\section{Critical aspect ratio set by ion angular spread}

\subsection{Model, conventions and result}

A long, straight trench in silicon has vertical sidewalls, width $w$ and depth $d$, and its aspect ratio is $a=d/w$. The floor has been chlorinated, and argon ions then remove the chlorinated layer. The coordinate $x$ runs across the trench from its mid-plane, and $z$ runs downward from the plane of the opening. For an ion with velocity components $v_x$ and $v_z>0$, the in-plane tangent is $t=v_x/v_z$. The velocity component along the trench changes neither $x$ nor $z$, so it does not enter.

Fluence means the number of ions that cross unit horizontal area during one removal step. The open-field fluence $\Phi_0$ is the fluence on an unshadowed horizontal surface. Among the ions that make up $\Phi_0$, the tangent has the normalised density
\begin{equation}
p(t)=\frac{1}{\sqrt{2\pi}\,q}\,\exp\left(-\frac{t^2}{2q^2}\right),
\label{eq:density}
\end{equation}
so $q$ is the standard deviation of the tangent per ion crossing a horizontal plane. The density is the same at every point of the opening. Ions fly in straight lines, and an ion that meets a sidewall delivers nothing to the floor. The depth is held fixed during the step.

Removal saturates abruptly. A local fluence $\Phi$ removes the thickness
\begin{equation}
h(\Phi)=h_1\,\min\left(1,\frac{\Phi}{\Phi_{\mathrm s}}\right),
\label{eq:saturation}
\end{equation}
where $h_1$ is the thickness of the chlorinated layer and $\Phi_{\mathrm s}$ is the fluence that completes its removal. Both are uniform over the floor. The overdose factor is $M=\Phi_0/\Phi_{\mathrm s}$, with $M>1$.

The result concerns the centre of the floor. It receives the fraction
\begin{equation}
f_0(a)=\mathrm{erf}\left(\frac{1}{2\sqrt2\,q\,a}\right)
\label{eq:fraction}
\end{equation}
of the open-field fluence, and removal there is complete for all aspect ratios up to and including
\begin{equation}
a_{\mathrm c}=\frac{1}{2\sqrt2\,q\,\mathrm{erf}^{-1}(1/M)} .
\label{eq:result}
\end{equation}
The second derivation shows that above $a_{\mathrm c}$ no point of the floor is completed.

\subsection{First derivation: acceptance window and quantile}

An ion that lands at the floor centre with tangent $t$ entered the trench plane at $x=-td$. It passed through the opening if $|td|\le w/2$, that is, if
\begin{equation}
|t|\le\frac{w}{2d}=\frac{1}{2a}.
\label{eq:window}
\end{equation}
Ions of one tangent are displaced sideways by one common distance between the opening and the floor. This displacement leaves their number per horizontal area unchanged. Each tangent interval inside the window therefore contributes $\Phi_0\,p(t)\,dt$ at the centre, and each interval outside it contributes nothing. The received fraction is the probability of the window,
\begin{equation}
f_0(a)=P\left(|t|\le\frac{1}{2a}\right).
\label{eq:probability}
\end{equation}

The centre receives $f_0\Phi_0=Mf_0\Phi_{\mathrm s}$. By Eq.~(\ref{eq:saturation}) its layer is completely removed if and only if $f_0\ge1/M$. Let $t_M$ be the half-width of the symmetric window that holds the fraction $1/M$ of the ions:
\begin{equation}
P(|t|\le t_M)=\frac1M .
\label{eq:quantile}
\end{equation}
Since $p$ is positive everywhere, the probability of a symmetric window grows strictly with its half-width. The condition $f_0\ge1/M$ is therefore the same as $1/(2a)\ge t_M$, and the limiting aspect ratio is
\begin{equation}
a_{\mathrm c}=\frac{1}{2t_M}.
\label{eq:acquantile}
\end{equation}

The Gaussian density now fixes $t_M$. With $t=\sqrt2\,q\,s$,
\begin{equation}
P(|t|\le T)=\frac{2}{\sqrt{\pi}}\int_0^{T/(\sqrt2\,q)}e^{-s^2}\,ds
=\mathrm{erf}\left(\frac{T}{\sqrt2\,q}\right).
\label{eq:gausswindow}
\end{equation}
Setting $T=1/(2a)$ gives Eq.~(\ref{eq:fraction}). Setting $T=t_M$ gives $t_M=\sqrt2\,q\,\mathrm{erf}^{-1}(1/M)$, and Eq.~(\ref{eq:acquantile}) becomes Eq.~(\ref{eq:result}).

A bound without the inverse error function follows from the same window. The density lies below its peak value $1/(\sqrt{2\pi}\,q)$ for every $t\neq0$, so $1/M<2t_M/(\sqrt{2\pi}\,q)$. Hence
\begin{equation}
a_{\mathrm c}<\frac{M}{\sqrt{2\pi}\,q}.
\label{eq:bound}
\end{equation}

For $q=0.03$ and an assumed overdose factor $M=1.5$, the window half-width is $t_M=0.0290$ and the critical aspect ratio is $a_{\mathrm c}=17.2$. The bound (\ref{eq:bound}) gives 19.9. In a trench of width 20 nm, the critical depth is 345 nm. At $a=30$, which lies above the critical value, one step removes the fraction $Mf_0=0.632$ of the layer thickness at the centre.

\subsection{Second derivation: Fourier transform of the floor profile}

This route follows the whole strip of ions admitted by the opening and finds where on the floor the layer is completed. Lengths are measured in units of $w$, with $\xi=x/w$. Just below the opening, the fluence relative to $\Phi_0$ is $g(\xi)=1$ for $|\xi|<1/2$ and $g(\xi)=0$ outside.

Let the ion paths continue as if the sidewalls were absent. Along a straight path $x$ changes monotonically with $z$ or stays constant. A path that has left the region $|\xi|<1/2$ therefore never returns to it, and the continuation leaves the fluence inside the trench unchanged. At the floor the relative fluence is
\begin{equation}
f(\xi,a)=\int_{-\infty}^{\infty}p(t)\,g(\xi-at)\,dt .
\label{eq:convolution}
\end{equation}

Define the transform by $\hat f(\kappa,a)=\int_{-\infty}^{\infty} f(\xi,a)\,e^{-i\kappa\xi}\,d\xi$. A shift by $at$ multiplies the transform of $g$ by $e^{-i\kappa at}$, and the average of this factor over the Gaussian density is $e^{-q^2a^2\kappa^2/2}$. The transform of $g$ itself is $2\sin(\kappa/2)/\kappa$. Therefore
\begin{equation}
\hat f(\kappa,a)=\frac{2\sin(\kappa/2)}{\kappa}\,e^{-q^2a^2\kappa^2/2}.
\label{eq:transform}
\end{equation}
This function is even in $\kappa$, so the inverse transform, with its prefactor $1/(2\pi)$, reads
\begin{equation}
f(\xi,a)=\frac{2}{\pi}\int_0^\infty
\frac{\sin(\kappa/2)\cos(\kappa\xi)}{\kappa}\,
e^{-q^2a^2\kappa^2/2}\,d\kappa .
\label{eq:inverse}
\end{equation}

To evaluate it, define
\begin{equation}
J(b)=\frac{2}{\pi}\int_0^\infty\frac{\sin(\kappa b)}{\kappa}\,
e^{-q^2a^2\kappa^2/2}\,d\kappa .
\label{eq:J}
\end{equation}
The Gaussian factor makes the integral of the $b$-derivative converge absolutely and uniformly in $b$, so differentiation under the integral is allowed:
\begin{equation}
\frac{dJ}{db}=\frac{2}{\pi}\int_0^\infty\cos(\kappa b)\,
e^{-q^2a^2\kappa^2/2}\,d\kappa
=\sqrt{\frac{2}{\pi}}\,\frac{1}{qa}\,
\exp\left(-\frac{b^2}{2q^2a^2}\right).
\label{eq:dJ}
\end{equation}
Since $J(0)=0$, integration from zero gives
\begin{equation}
J(b)=\mathrm{erf}\left(\frac{b}{\sqrt2\,qa}\right).
\label{eq:Jresult}
\end{equation}
The identity $2\sin A\cos B=\sin(A+B)+\sin(A-B)$ turns Eq.~(\ref{eq:inverse}) into $f=[J(1/2+\xi)+J(1/2-\xi)]/2$, or
\begin{equation}
f(\xi,a)=\frac12\left[
\mathrm{erf}\left(\frac{1/2+\xi}{\sqrt2\,qa}\right)
+\mathrm{erf}\left(\frac{1/2-\xi}{\sqrt2\,qa}\right)\right].
\label{eq:profile}
\end{equation}
At $\xi=0$ this is Eq.~(\ref{eq:fraction}).

The profile is even in $\xi$, and its slope is
\begin{equation}
\frac{\partial f}{\partial\xi}=\frac{1}{\sqrt{2\pi}\,qa}\left[
e^{-(1/2+\xi)^2/(2q^2a^2)}-e^{-(1/2-\xi)^2/(2q^2a^2)}\right].
\label{eq:slope}
\end{equation}
For $\xi>0$ we have $(1/2+\xi)^2>(1/2-\xi)^2$, so the slope is negative. The centre thus receives the largest fluence on the floor. The layer is completed where $f(\xi,a)\ge1/M$. This set is a strip around the centre, and it is non-empty if and only if $f(0,a)\ge1/M$. At the centre,
\begin{equation}
\frac{\partial f(0,a)}{\partial a}=-\frac{1}{\sqrt{2\pi}\,q\,a^2}
\exp\left(-\frac{1}{8q^2a^2}\right)<0 ,
\label{eq:decrease}
\end{equation}
while $f(0,a)$ tends to 1 as $a\to0$ and to 0 as $a\to\infty$. It therefore equals $1/M$ at exactly one aspect ratio. There
\begin{equation}
\frac{1}{2\sqrt2\,q\,a_{\mathrm c}}=\mathrm{erf}^{-1}\left(\frac1M\right),
\label{eq:vanish}
\end{equation}
which is Eq.~(\ref{eq:result}). The completed strip has shrunk to the centre line at $a_{\mathrm c}$ and is absent above it.

The relative fluence $f(\xi,a)$ is plotted across the floor for $q=0.03$ and three aspect ratios, together with the completion threshold $1/M$ for $M=1.5$. At $a=10$ the curve lies above the threshold in a strip around the centre, and at $a_{\mathrm c}=17.2$ it touches the threshold only at $\xi=0$. At $a=30$ it stays below the threshold over the whole floor.

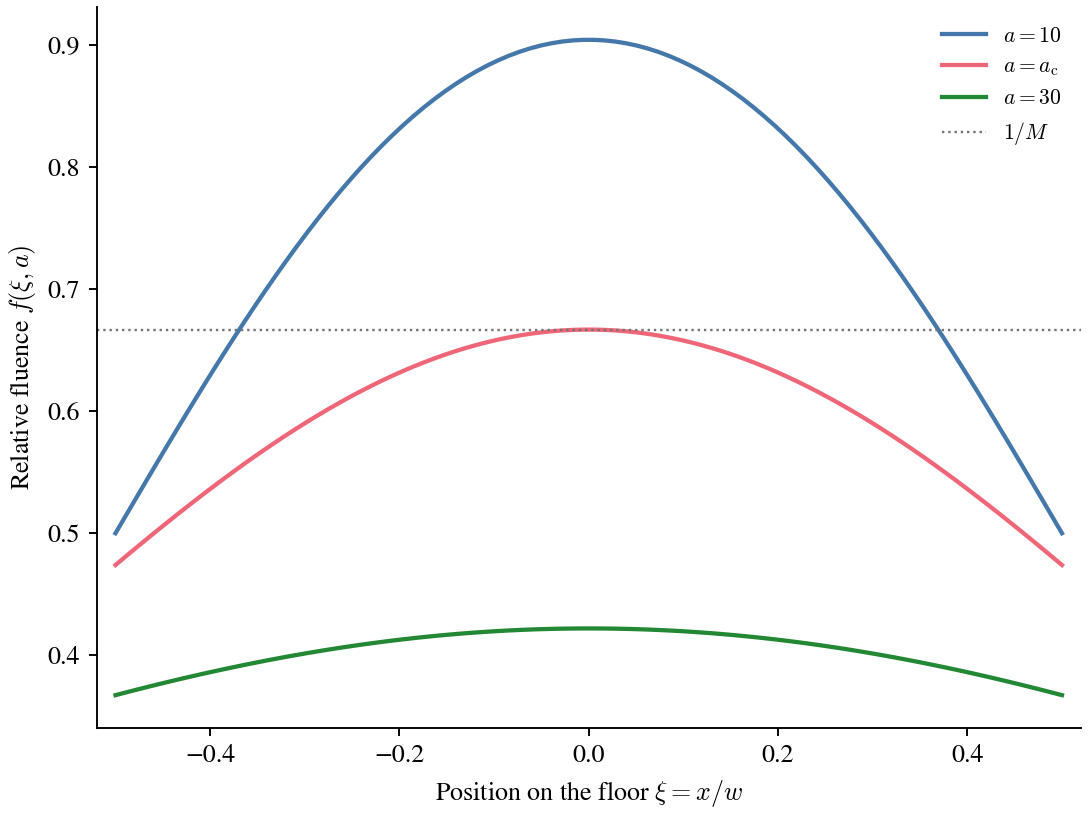

The profile also gives the condition for the whole floor. The least fluence falls at the corners, where $f(1/2,a)=\mathrm{erf}[1/(\sqrt2\,qa)]/2$. This is below $1/2$ for every $a>0$, so with $M\le2$ the corners stay incomplete at every aspect ratio. With $M>2$ the whole floor is completed up to
\begin{equation}
a_{\mathrm w}=\frac{1}{\sqrt2\,q\,\mathrm{erf}^{-1}(2/M)} .
\label{eq:whole}
\end{equation}
Since the corners receive less than the centre, $a_{\mathrm w}<a_{\mathrm c}$.

For $q=0.03$, $M=1.5$ and $a=10$, the completed strip covers the fraction $2\xi_{\mathrm c}=0.738$ of the floor width, where $f(\xi_{\mathrm c},a)=1/M$. At the corners the step removes the fraction 0.749 of the layer thickness, so the floor left by this step is lower at its centre than at its corners if it was flat before. The following table gives both limits for $q=0.03$ and four assumed overdose factors.

\begin{center}
\begin{tabular}{cccc}
\hline
$M$ & $t_M$ & $a_{\mathrm c}$ (centre) & $a_{\mathrm w}$ (whole floor)\\
\hline
1.2 & 0.0415 & 12.1 & none\\
1.5 & 0.0290 & 17.2 & none\\
2 & 0.0202 & 24.7 & none\\
3 & 0.0129 & 38.7 & 34.5\\
\hline
\end{tabular}
\end{center}

\subsection{What each route assumes}

\paragraph{Both routes.} The ion paths are straight, the opening is uniformly illuminated, and the tangent density is the same at each of its points. Ions that strike a sidewall are lost to the floor. The depth stays fixed during the step. Completion depends on the local fluence through the threshold $\Phi_{\mathrm s}$, independently of the angle of incidence. The linear rise in Eq.~(\ref{eq:saturation}) is used for the removed fractions below saturation and does not enter $a_{\mathrm c}$.

\paragraph{First route.} The chlorinated layer and its threshold $\Phi_{\mathrm s}$ need to be specified at the floor centre alone. Up to Eq.~(\ref{eq:acquantile}) the argument uses a positive tangent density and no particular shape. The Gaussian form enters when $t_M$ is evaluated. For another positive density, $a_{\mathrm c}=1/(2t_M)$ remains valid with the value of $t_M$ that belongs to that density. This route makes no statement about the rest of the floor.

\paragraph{Second route.} The Gaussian form enters at the start, through the factor $e^{-q^2a^2\kappa^2/2}$. The continuation of paths past the sidewalls requires that no path re-enter the trench, which the parallel vertical walls ensure. The statements about the completed strip and the whole floor further require that $\Phi_{\mathrm s}$ be uniform from corner to corner. With these premises, $a_{\mathrm c}$ is the largest aspect ratio at which any part of the floor is completed.